Gauge freedom in a Ni–Al force fit

An embedded-atom model has the energy

E = Σᵢ F_a(nᵢ) + Σ_{i<j} φ_ab(rᵢⱼ), with nᵢ = Σ_{j≠i} ρ_b(rᵢⱼ).

Here a and b are the species of atoms i and j, F is an embedding function, ρ a density and φ_ab = φ_ba a pair function.

Predict: what compensates adding c_a n to F_a?

Each pair gains c_aρ_b + c_bρ_a, so E is unchanged under

F_a → F_a + c_a n, φ_ab → φ_ab − c_aρ_b − c_bρ_a.

E is also unchanged under ρ_a → sρ_a, F_a(n) → F_a(n/s), with one s > 0 for both species. Adding a constant to either F_a preserves the forces. Forces therefore have five gauge freedoms.

Model and data

Assume

ρ_a = w_a u, φ_ab = B_ab u, F_a = e_a + f_a(n − 1) + ½k_a(n − 1)²,

with w_a > 0. Near r₀ = 2.5 Å, u = exp[−(r − r₀)/λ], with an assumed λ = 0.5 Å; u is cut off before 2r₀.

The data, made for this exercise, are outward forces P on an end atom of straight chains with bond lengths r₀. Their errors are independent, with standard deviation σ = 0.02 eV/Å.

Ni–Ni: P₁ = −1.24 eV/Å
Ni–Ni–Ni: P₂ = −0.58 eV/Å
Al–Al: P₃ = 0.21 eV/Å
Al–Al–Al: P₄ = 0.49 eV/Å
Al–Ni: P₅ = −0.67 eV/Å
Al–Ni–Al: P₆ = −0.31 eV/Å

Predict: how many of the eleven parameters can forces determine?

Each gauge transformation maps this model family into itself. Its tangent v in parameter space obeys Jv = 0, where J is the Jacobian of the forces in any set of configurations. At zero residual the Hessian of χ² = Σ(P_model − P)²/σ² is 2JᵀJ/σ², so each v is a null vector.

The five are independent, since s, the c_a and the constants successively set w_Ni = 1, f_a = 0 and e_a = 0. The Ni dimer then has density n₀ = 1, and F_a′(n₀) = 0 defines the effective-pair gauge. Six parameters remain.

Inversion

Differentiating E along the end bond ij gives

λP = B_ab + w_b F_a′(nᵢ) + w_a F_b′(nⱼ).

With w = w_Al, the dimers obey

λP₁ = B_NiNi,
λP₃ = B_AlAl + 2k_Al w(w − 1),
λP₅ = B_NiAl + k_Ni w(w − 1).

Predict: what survives subtracting dimer from trimer?

The pair term cancels, leaving the effect of the added density at the central atom:

D₁ = P₂ − P₁ = k_Ni/λ,
D₂ = P₄ − P₃ = k_Al w²/λ,
D₃ = P₆ − P₅ = k_Ni w²/λ.

Hence k_Ni = λD₁, w = √(D₃/D₁) and k_Al = λD₁D₂/D₃. The dimer equations then give each B.

Errors

Predict: are the three differences correlated?

They share no data, so they are independent, each with variance 2σ². Thus σ(k_Ni) = √2 λσ, and logarithmic differentiation gives, to first order,

σ(w)/w = σ√[(D₁⁻² + D₃⁻²)/2],
σ(k_Al)/k_Al = σ√[2(D₁⁻² + D₂⁻² + D₃⁻²)].

For all six parameters θ, δθ = K⁻¹δP, where K is their Jacobian. Since |det K| = 2|k_Ni|w³/λ⁶ is nonzero, no sixth null vector exists, and the covariance is σ²(KᵀK)⁻¹. The model's parameters are

w = 0.739 ± 0.033
k_Ni = 0.330 ± 0.014 eV
k_Al = 0.257 ± 0.035 eV
B_NiNi = -0.620 ± 0.010 eV
B_AlAl = 0.204 ± 0.019 eV
B_NiAl = -0.271 ± 0.015 eV

Predict: could w = 1 have been imposed as well?

Pure-element forces allow it, because each element alone has its own s. In the alloy it requires D₁ = D₃, which the data miss by (D₁ − D₃)/(2σ) = 7.5 standard deviations. The ratio w_Al/w_Ni is gauge invariant, and the mixed and pure Ni chains together determine it as √(D₃/D₁).

Which density ratio do the alloy forces allow? The plot shows the model's D₃ = D₁w² against w, with D₁ = 0.66 eV/Å fixed by the pure Ni chains and the outer curves shifting D₁ by one standard deviation, √2 σ. The central curve meets the mixed chains' value D₃ = 0.36 eV/Å at w = 0.739, while at w = 1 all three curves lie far above it.

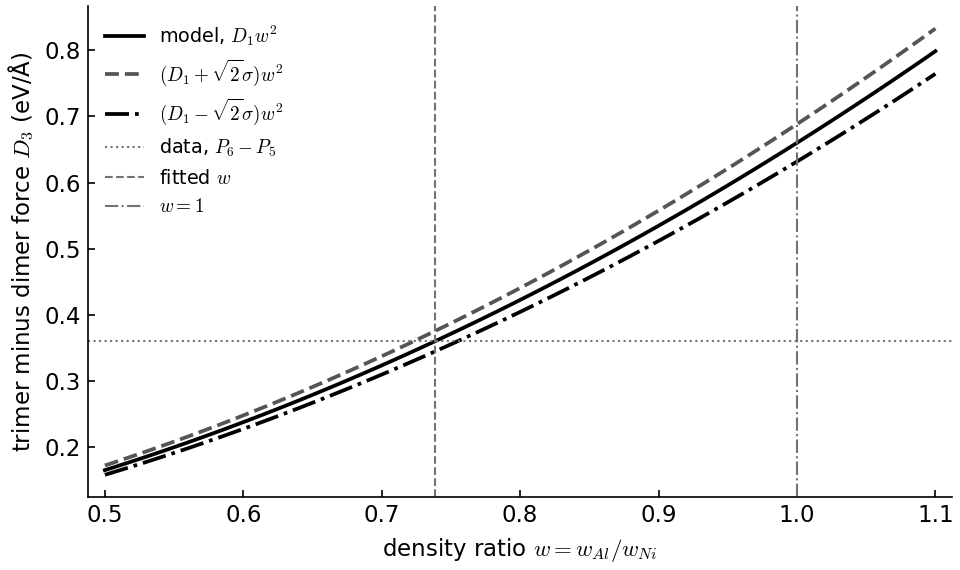

